\section*{Silicon monoxide pressure over silica and silicon carbide in a closed cavity}

\subsection*{Statement}

A closed cavity of fixed gas volume $V$ and uniform temperature $T$ is charged with solid silica and solid silicon carbide and is evacuated before it is heated. The sole source of gas is
\begin{equation}
\mathrm{2SiO_2(s)+SiC(s)\rightleftharpoons 3SiO(g)+CO(g)} .
\label{reaction}
\end{equation}
When equilibrium is reached with both solids still present, the pressures are
\begin{equation}
p_{\rm SiO}=3^{1/4}K^{1/4}p^\circ,\qquad
p_{\rm CO}=\tfrac13\,p_{\rm SiO},\qquad
p_{\rm tot}=\tfrac43\,p_{\rm SiO}.
\label{result}
\end{equation}
Here $p^\circ$ is the standard pressure and $K$ is the dimensionless equilibrium constant of the reaction exactly as written in \eqref{reaction}, with three SiO on the right. The pressures do not depend on $V$ or on the amounts of solid, as long as neither solid is used up.

\subsection*{Conventions and common premises}

The molar chemical potentials of the two solids are $\mu_{\rm ox}$ for silica and $\mu_{\rm carb}$ for silicon carbide. Both solids are pure and have the fixed compositions $\mathrm{SiO_2}$ and $\mathrm{SiC}$. Their chemical potentials depend on temperature alone, and the gas volume $V$ is held constant while they are consumed.

The gas is an ideal mixture of SiO and CO. For each gas $i$,
\begin{equation}
\mu_i=\mu_i^\circ+RT\ln\frac{p_i}{p^\circ},\qquad p_i=\frac{n_iRT}{V}.
\label{gas}
\end{equation}
The equilibrium constant is defined by
\begin{equation}
-RT\ln K=\Delta G^\circ
=3\mu_{\rm SiO}^\circ+\mu_{\rm CO}^\circ-2\mu_{\rm ox}-\mu_{\rm carb}.
\label{Kdef}
\end{equation}

No atoms enter or leave the cavity, none are held on surfaces, and no further condensed phase forms. Let $a$ be the amount of silica consumed and $b$ the amount of silicon carbide consumed. Every atom released by the solids is then in the gas, so the balances of silicon, oxygen and carbon are
\begin{equation}
n_{\rm SiO}=a+b,\qquad
n_{\rm SiO}+n_{\rm CO}=2a,\qquad
n_{\rm CO}=b .
\label{balance}
\end{equation}

\subsection*{First derivation: atom balance and mass action}

\paragraph{Step 1: composition of the gas.}
The carbon balance gives $b=n_{\rm CO}$. The silicon balance then reads $n_{\rm SiO}=a+n_{\rm CO}$. Inserting this in the oxygen balance gives $a+2n_{\rm CO}=2a$, hence
\begin{equation}
a=2n_{\rm CO},\qquad b=n_{\rm CO},\qquad n_{\rm SiO}=3n_{\rm CO}.
\label{amounts}
\end{equation}
The two gases share the same $V$ and $T$, so the ideal gas law turns the ratio of amounts into a ratio of pressures:
\begin{equation}
p_{\rm SiO}=3p_{\rm CO}.
\label{ratio}
\end{equation}
This ratio holds at every stage of the reaction, before equilibrium as well as at equilibrium.

\paragraph{Step 2: condition of equilibrium.}
Equation \eqref{amounts} leaves one variable, the extent $\xi=n_{\rm CO}$. When it grows by $d\xi$ at constant $T$ and $V$, the Helmholtz energy $A$ of the contents changes by
\begin{equation}
dA=\left(3\mu_{\rm SiO}+\mu_{\rm CO}-2\mu_{\rm ox}-\mu_{\rm carb}\right)d\xi .
\end{equation}
As $\xi$ tends to zero, both gas potentials tend to $-\infty$ and the bracket is negative, so the reaction starts in the forward direction. At equilibrium, with both solids present, $\xi$ can move either way. The bracket must therefore vanish. With \eqref{gas} and \eqref{Kdef} this becomes
\begin{equation}
\left(\frac{p_{\rm SiO}}{p^\circ}\right)^3\frac{p_{\rm CO}}{p^\circ}=K .
\label{massaction}
\end{equation}

\paragraph{Step 3: combination.}
Put $p_{\rm CO}=p_{\rm SiO}/3$ from \eqref{ratio} into \eqref{massaction}:
\begin{equation}
\frac13\left(\frac{p_{\rm SiO}}{p^\circ}\right)^4=K .
\end{equation}
The left side rises steadily with $p_{\rm SiO}$, so there is one positive solution, $p_{\rm SiO}=3^{1/4}K^{1/4}p^\circ$. Equation \eqref{ratio} gives the CO pressure, and the sum of the two gives $p_{\rm tot}=4p_{\rm SiO}/3$. This is \eqref{result}.

\subsection*{Second derivation: element potentials and a lower bound}

This route neither solves the balances for the gas composition nor sets a reaction affinity to zero. It bounds the Helmholtz energy from below by a function of the carbon potential and shows that the bound is reached. The ratio of the two pressures comes out of an extremum.

\paragraph{Step 1: energy of an arbitrary state.}
An ideal gas in the volume $V$ has the Helmholtz energy
\begin{equation}
f_i(n_i)=n_i\left[\mu_i^\circ+RT\ln\frac{n_iRT}{p^\circ V}-RT\right].
\end{equation}
Relative to the evacuated cell, a state with consumed amounts $a$ and $b$ therefore has
\begin{equation}
\Delta A=f_{\rm SiO}(n_{\rm SiO})+f_{\rm CO}(n_{\rm CO})-a\mu_{\rm ox}-b\mu_{\rm carb}.
\label{deltaA}
\end{equation}

\paragraph{Step 2: potentials of the elements.}
Assign to the elements three numbers $\lambda_{\rm Si}$, $\lambda_{\rm O}$ and $\lambda_{\rm C}$ that reproduce the potentials of the solids:
\begin{equation}
\lambda_{\rm Si}+2\lambda_{\rm O}=\mu_{\rm ox},\qquad
\lambda_{\rm Si}+\lambda_{\rm C}=\mu_{\rm carb}.
\end{equation}
Two conditions on three numbers leave one free, for which the carbon potential $\lambda_{\rm C}$ is taken. The potentials assigned to the gas molecules are then
\begin{align}
\eta_{\rm SiO}&=\lambda_{\rm Si}+\lambda_{\rm O}
=\tfrac12\left(\mu_{\rm ox}+\mu_{\rm carb}-\lambda_{\rm C}\right),\nonumber\\
\eta_{\rm CO}&=\lambda_{\rm C}+\lambda_{\rm O}
=\tfrac12\left(\mu_{\rm ox}-\mu_{\rm carb}+3\lambda_{\rm C}\right).
\label{eta}
\end{align}
Multiply the silicon, oxygen and carbon balances in \eqref{balance} by $\lambda_{\rm Si}$, $\lambda_{\rm O}$ and $\lambda_{\rm C}$ and add them. The result is
\begin{equation}
\eta_{\rm SiO}n_{\rm SiO}+\eta_{\rm CO}n_{\rm CO}=a\mu_{\rm ox}+b\mu_{\rm carb},
\end{equation}
so that \eqref{deltaA} becomes a sum over the gases alone:
\begin{equation}
\Delta A=\sum_i\left[f_i(n_i)-\eta_in_i\right].
\label{sum}
\end{equation}

\paragraph{Step 3: the bound.}
Define trial pressures that belong to the chosen carbon potential,
\begin{equation}
q_i=p^\circ\exp\frac{\eta_i-\mu_i^\circ}{RT},
\label{trial}
\end{equation}
and write $y_i=n_iRT/(q_iV)$. Each term of \eqref{sum} is then
\begin{equation}
f_i(n_i)-\eta_in_i=q_iV\,y_i(\ln y_i-1)\ \ge\ -q_iV .
\end{equation}
The inequality follows because $y(\ln y-1)$ has the derivative $\ln y$, which is negative below $y=1$ and positive above it. The function therefore has its least value, $-1$, at $y=1$ and nowhere else. Summation gives, for every state allowed by the balances and for every $\lambda_{\rm C}$,
\begin{equation}
\Delta A\ \ge\ -V\,Q(\lambda_{\rm C}),\qquad Q=q_{\rm SiO}+q_{\rm CO}.
\label{bound}
\end{equation}

\paragraph{Step 4: the best bound.}
The highest lower bound belongs to the smallest $Q$. From \eqref{eta} and \eqref{trial}, $q_{\rm SiO}$ varies as $\exp(-\lambda_{\rm C}/2RT)$ and $q_{\rm CO}$ as $\exp(3\lambda_{\rm C}/2RT)$. Hence
\begin{equation}
\frac{dQ}{d\lambda_{\rm C}}=\frac{3q_{\rm CO}-q_{\rm SiO}}{2RT},\qquad
\frac{d^2Q}{d\lambda_{\rm C}^2}=\frac{9q_{\rm CO}+q_{\rm SiO}}{4R^2T^2}>0 .
\label{slope}
\end{equation}
The slope is negative at very low carbon potential and positive at very high carbon potential, and it rises steadily in between. There is thus one minimum, at
\begin{equation}
q_{\rm SiO}=3q_{\rm CO}.
\label{qratio}
\end{equation}

\paragraph{Step 5: the bound is reached.}
Take the state $n_i=q_iV/RT$ at this minimum, with $a=2n_{\rm CO}$ and $b=n_{\rm CO}$. By \eqref{qratio} it satisfies all three balances in \eqref{balance}, so it is an allowed state. It has $y_i=1$ for both gases, so \eqref{bound} holds with the equality sign. No allowed state has a lower Helmholtz energy, and any other gas content gives a strictly higher one. The equilibrium pressures are therefore $p_i=q_i$.

\paragraph{Step 6: the value.}
Equation \eqref{eta} gives $3\eta_{\rm SiO}+\eta_{\rm CO}=2\mu_{\rm ox}+\mu_{\rm carb}$ for every $\lambda_{\rm C}$. With \eqref{trial} and \eqref{Kdef} this means
\begin{equation}
q_{\rm SiO}^3\,q_{\rm CO}=K\,(p^\circ)^4 .
\label{line}
\end{equation}
Together with \eqref{qratio}, $\tfrac13 q_{\rm SiO}^4=K\,(p^\circ)^4$, which is \eqref{result} again. The least Helmholtz energy is $\Delta A=-Vp_{\rm tot}$.

\subsection*{What each route assumes}

Both routes use the common premises: an ideal gas of SiO and CO, pure solids of fixed composition and pressure-independent potential, a fixed gas volume, a uniform temperature, a closed and initially empty gas space, and no further condensed phase. Both also need enough of each solid. By \eqref{amounts} the initial amounts must exceed
\begin{equation}
a=\frac{2p_{\rm CO}V}{RT}\ \text{ of silica},\qquad
b=\frac{p_{\rm CO}V}{RT}\ \text{ of silicon carbide}.
\label{charge}
\end{equation}

The first route assumes in addition that equilibrium is a stationary point of $A$ along the extent of reaction \eqref{reaction}. It needs the reaction equation, the solved atom balances and the local condition of zero affinity. It does not need the integrated Helmholtz energy of the gas.

The second route assumes that equilibrium is the state of least Helmholtz energy among all states allowed by the balances. It needs the full function $f_i(n_i)$, whose convexity supplies the bound. It does not need a reaction equation to find the minimum; the combination of three SiO with one CO appears when the free carbon potential is eliminated.

\subsection*{Worked case: powder cell at 1700 K}

A model cell has a gas volume of 100 cm$^3$ and holds 1 g of each powder. The reaction is given an assumed standard enthalpy of 1400 kJ/mol and an assumed standard entropy of 660 J/(mol K), both independent of temperature and both per mole of reaction \eqref{reaction}. The standard pressure is 100 kPa. All pressures below are those of this model.

At 1700 K the standard Gibbs energy is $\Delta G^\circ=$ 278 kJ/mol, and \eqref{Kdef} gives $K=$ 2.87 × 10⁻⁹. Equation \eqref{result} then gives
\begin{itemize}
\item $p_{\rm SiO}=$ 963 Pa,
\item $p_{\rm CO}=$ 321 Pa,
\item $p_{\rm tot}=$ 1280 Pa.
\end{itemize}
With molecular masses of 60.084 amu for silica and 40.096 amu for silicon carbide, \eqref{charge} gives a consumption of 0.273 mg of silica and 0.0911 mg of silicon carbide. Both are below the charge, so both solids remain, as the result requires.

The same assumed enthalpy and entropy give these values at neighbouring temperatures:
\begin{center}
\begin{tabular}{ccc}
$T$ (K) & $p_{\rm SiO}$ (Pa) & $p_{\rm tot}$ (Pa)\\ \hline
1600 & 205 & 273\\
1700 & 963 & 1280\\
1800 & 3810 & 5080
\end{tabular}
\end{center}

\subsection*{Consequences}

\paragraph{Temperature and Gibbs energy.}
The van 't Hoff equation $d\ln K/dT=\Delta H^\circ/RT^2$ and the fourth root in \eqref{result} give
\begin{equation}
\frac{d\ln p_{\rm SiO}}{dT}=\frac{\Delta H^\circ}{4RT^2}.
\end{equation}
The apparent enthalpy of the SiO pressure is a quarter of the reaction enthalpy. Likewise, a change $\delta$ in $\Delta G^\circ$ multiplies all three pressures by $\exp(-\delta/4RT)$. For $\delta=$ 10 kJ/mol at 1700 K this factor is 0.838.

\paragraph{Scaling of the reaction equation.}
If the reaction is written for one mole of SiO, its constant is $K_1=K^{1/3}$. The same pressure then reads $p_{\rm SiO}=3^{1/4}K_1^{3/4}p^\circ$.

\paragraph{Least total pressure.}
Equation \eqref{line} describes every SiO--CO mixture in equilibrium with both solids, and $Q$ is its total pressure. By \eqref{slope} the closed, initially evacuated cell selects the mixture of least total pressure. Let $r$ be the carbon activity divided by its value in that cell. Then $p_{\rm SiO}$ scales as $r^{-1/2}$ and $p_{\rm CO}$ as $r^{3/2}$, and the total pressure is multiplied by
\begin{equation}
\frac{3r^{-1/2}+r^{3/2}}{4}.
\end{equation}
At $r=4$ the SiO pressure is halved, the CO pressure is eight times as high, and the total pressure is $19/8$ of its least value.

The relative carbon activity $r$ is varied in the figure, which shows the SiO, CO and total pressures over both solids at a fixed temperature of 1700 K, with the equilibrium constant of the worked case. The total pressure is least at $r=1$, the state of the initially evacuated cell. Towards lower $r$ it rises because of SiO, and towards higher $r$ because of CO.

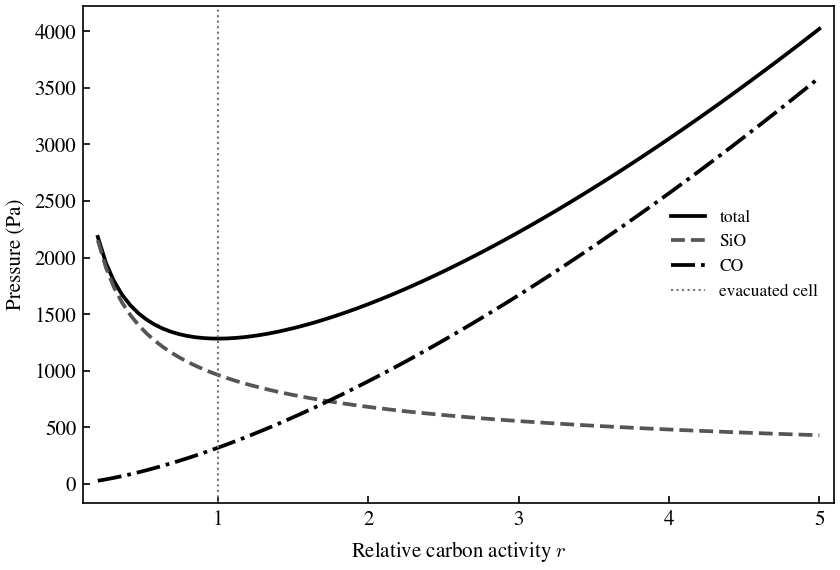

\paragraph{A cell that starts with CO.}
Suppose the cell initially contains CO whose pressure at the temperature $T$ is $p_{\rm i}$. The balances now give $p_{\rm SiO}=3(p_{\rm CO}-p_{\rm i})$, while \eqref{massaction} is unchanged. Let $s$ be the SiO pressure divided by its value in the evacuated cell, and $u$ the ratio of $p_{\rm i}$ to the CO pressure in the evacuated cell. Elimination of $p_{\rm CO}$ gives
\begin{equation}
s^4+u\,s^3=1 .
\end{equation}
The left side rises from zero with $s$ and exceeds 1 at $s=1$ when $u>0$. There is thus one positive root, and it lies below 1: added CO lowers the SiO pressure. For $p_{\rm i}=$ 500 Pa in the model cell, $s=$ 0.756, the SiO pressure is 729 Pa and the CO pressure is 743 Pa. The carbon activity is raised by the factor $r=s^{-2}=$ 1.75.